\section*{Question}

A 40 keV As$^+$ beam is switched on in residual nitrogen. Does it become charge neutral after a time $1/(n_g\sigma_i v)$, whatever its current? If so, why does the current drop out, and where does this scaling end?

\section*{Answer}

It does if all ionisation electrons are trapped and all slow ions leave at once. The current returns when either premise is relaxed.

\subsection*{Model and basic result}

Take a long, uniform, nonrelativistic beam of current $I$ and fixed radius $a$ on the axis of an earthed pipe of radius $b$, in SI units. Its ions have mass $M$ and energy $E$, and keep their charge $e$ and speed $v=\sqrt{2E/M}$. The gas has constant density $n_g=p/k_BT$. Each ionisation by a beam ion, with cross-section $\sigma_i$, creates one electron and one singly charged slow ion of mass $m_s$ at rest. There are no other sources, no recombination and no axial losses. Trapped electrons are taken to fill the beam uniformly.

The beam density is $n_b=I/(\pi a^2ev)$. Let $q$ be the net charge density inside the beam divided by $en_b$, and $t_q$ the time to fall to $q$ from the bare value 1. Electrons appear at the rate $n_bn_g\sigma_iv$ per volume, so under the two premises
\begin{equation}\label{ideal}
q=1-\frac{t}{\tau},\qquad \tau=\frac{1}{n_g\sigma_iv}.
\end{equation}
The current cancels because the electron supply and the charge to be compensated are both proportional to it.

\subsection*{Dimensional analysis}

The gas enters through the inverse length $n_g\sigma_i$, which combines with $v$ to give the time $\tau$. Space charge adds a rate and a voltage. By Gauss's law a slow ion inside the beam obeys $\ddot r=\omega^2qr$, and the axis lies at potential $qU$ when there is no charge between beam and pipe, where
\begin{equation}
\omega^2=\frac{eI}{2\pi\varepsilon_0m_sva^2},\qquad
U=\frac{I}{4\pi\varepsilon_0v}\left(1+2\ln\frac ba\right).
\end{equation}
With $W$ the mean birth energy of the electrons, each premise has its own dimensionless group:
\begin{equation}
\epsilon=\frac1{\omega\tau}\propto n_g\sigma_ia\,v^{3/2}\sqrt{\frac{m_s}{I}},\qquad
\theta=\frac{W}{eU}\propto\frac{Wv}{I}.
\end{equation}
Equation~\eqref{ideal} is the limit $\epsilon,\theta\to0$. We relax one at a time.

\subsection*{Slow ions that linger ($\theta=0$)}

Ions born at time $t'$ move as $r=r_0R(t,t')$, with $\partial_t^2R=\omega^2qR$ and $R=1$, $\partial_tR=0$ at birth. While $q\ge0$, a fraction $R^{-2}$ of them remains in the beam, uniformly spread. Hence
\begin{equation}\label{ions}
q(t)=1-\frac t\tau+\frac1\tau\int_0^t\frac{dt'}{R^2(t,t')}.
\end{equation}

\textbf{Small $\epsilon$.} If $q$ changes little while an ion leaves, $R=\cosh[\omega\sqrt q\,(t-t')]$. For $\omega\sqrt q\,t\gg1$ the integral is then $1/(\omega\sqrt q)$, and
\begin{equation}\label{smalleps}
\frac{t_q}{\tau}\simeq1-q+\frac{\epsilon}{\sqrt q}.
\end{equation}
During one exit $q$ changes by $\epsilon/\sqrt q$, so this requires $\epsilon\ll q^{3/2}$. Closer to neutrality, measuring both $q$ and $t/\tau-1$ in units of $\epsilon^{2/3}$ removes $\epsilon$ from \eqref{ions} and from the equation for $R$, the lower integration limit receding to $-\infty$. The delay of full neutrality therefore scales as $t_0-\tau\propto\epsilon^{2/3}\tau$.

\textbf{Large $\epsilon$.} Put $R=1+\rho$ with $\rho\ll1$. Then $q=1-(2/\tau)\int_0^t\rho\,dt'$ and $\partial_t^2\rho=\omega^2q$, so that $\ddot q=-2\omega^2tq/\tau$ with $q(0)=1$, $\dot q(0)=0$. In terms of Airy functions of $x=(2\omega^2/\tau)^{1/3}t$,
\begin{equation}
q=\frac{\sqrt3\,\mathrm{Ai}(-x)+\mathrm{Bi}(-x)}{2\,\mathrm{Bi}(0)}.
\end{equation}
The first zero, $x_0=$ 1.986, gives
\begin{equation}\label{largeeps}
t_0\simeq x_0\left(\frac{\epsilon^2}{2}\right)^{1/3}\tau
=x_0\left(\frac{\pi\varepsilon_0m_sa^2}{eIn_g\sigma_i}\right)^{1/3}.
\end{equation}
The dropped terms have relative order $\rho\sim(\omega t_0)^2\propto\epsilon^{-2/3}$. The pressure dependence has changed from $p^{-1}$ to $p^{-1/3}$, and the current enters as $I^{-1/3}$. This asymptote meets $t_0=\tau$ at $\epsilon_c=\sqrt{2/x_0^3}=$ 0.505.

\subsection*{Electrons that escape ($\epsilon=0$)}

Assume exponentially distributed birth energies, and let an electron be captured for good if its energy is below $eqU$ and lost otherwise. Then $\tau\dot q=-(1-e^{-q/\theta})$, which integrates to
\begin{equation}\label{electrons}
\frac{t_q}{\tau}=\theta\ln\frac{e^{1/\theta}-1}{e^{q/\theta}-1}.
\end{equation}
This diverges logarithmically as $q\to0$, so for $\theta>0$ a target $q$ must be named. Expanding the logarithm gives
\begin{equation}
\frac{t_q}{\tau}\simeq
\begin{cases}
1-q+\theta\left(e^{-q/\theta}-e^{-1/\theta}\right), & \theta\ll q,\\
\theta\ln(1/q)+\tfrac12(1-q), & \theta\gg1.
\end{cases}
\end{equation}
The crossover spans $q\lesssim\theta\lesssim1$. Beyond it the time scale is $\theta\tau\propto W/(In_g\sigma_i)$, inversely proportional to the current.

\subsection*{Numbers}

Take $M=$ 74.92 amu, $m_s=$ 28.01 amu for N$_2^+$, $p=$ 1 mPa, $T=$ 300 K and $I=$ 1 mA. Assume the model values $\sigma_i=$ 2 \AA$^2$, $W=$ 5 eV, $a=$ 1 cm and $b=$ 5 cm; the results below belong to this model.

Then $v=$ 321 km/s and $1/(n_g\sigma_i)=$ 207 m, so $\tau=$ 0.645 ms. The space-charge scales are $1/\omega=$ 720 ns and $U=$ 118 V, giving $1/\epsilon=$ 896 and $\theta=$ 0.0423.

For a target $q=$ 0.1, equation~\eqref{ideal} gives 0.581 ms. Lingering ions add 0.39\% by \eqref{smalleps}, and escaping electrons add 0.47\% by \eqref{electrons}.

At fixed current, raising the pressure brings $\epsilon=q^{3/2}$ at 28.3 mPa and $\epsilon=\epsilon_c$ at 453 mPa. At fixed pressure, lowering the current brings $\theta=q$ at 0.423 mA and $\theta=1$ at 0.0423 mA. At 0.01 mA, equation~\eqref{electrons} gives 6.58 ms, which is 11.3 times the current-independent value.

The time to reach $q=$ 0.1 is flat at high current and rises towards a $1/I$ law at low current, with the crossover between the marked currents at which $\theta=q$ and $\theta=1$. The curves show equation~\eqref{electrons}, which takes $\epsilon=0$, its limit for $\theta\gg1$ and the ideal result \eqref{ideal}, at $p=$ 1 mPa and with the other parameters as above.

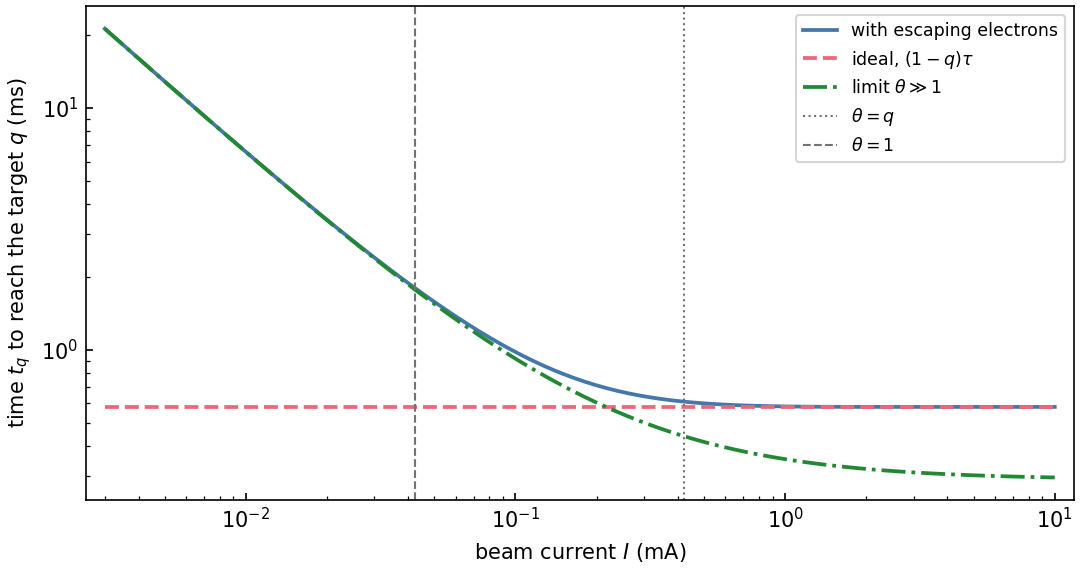

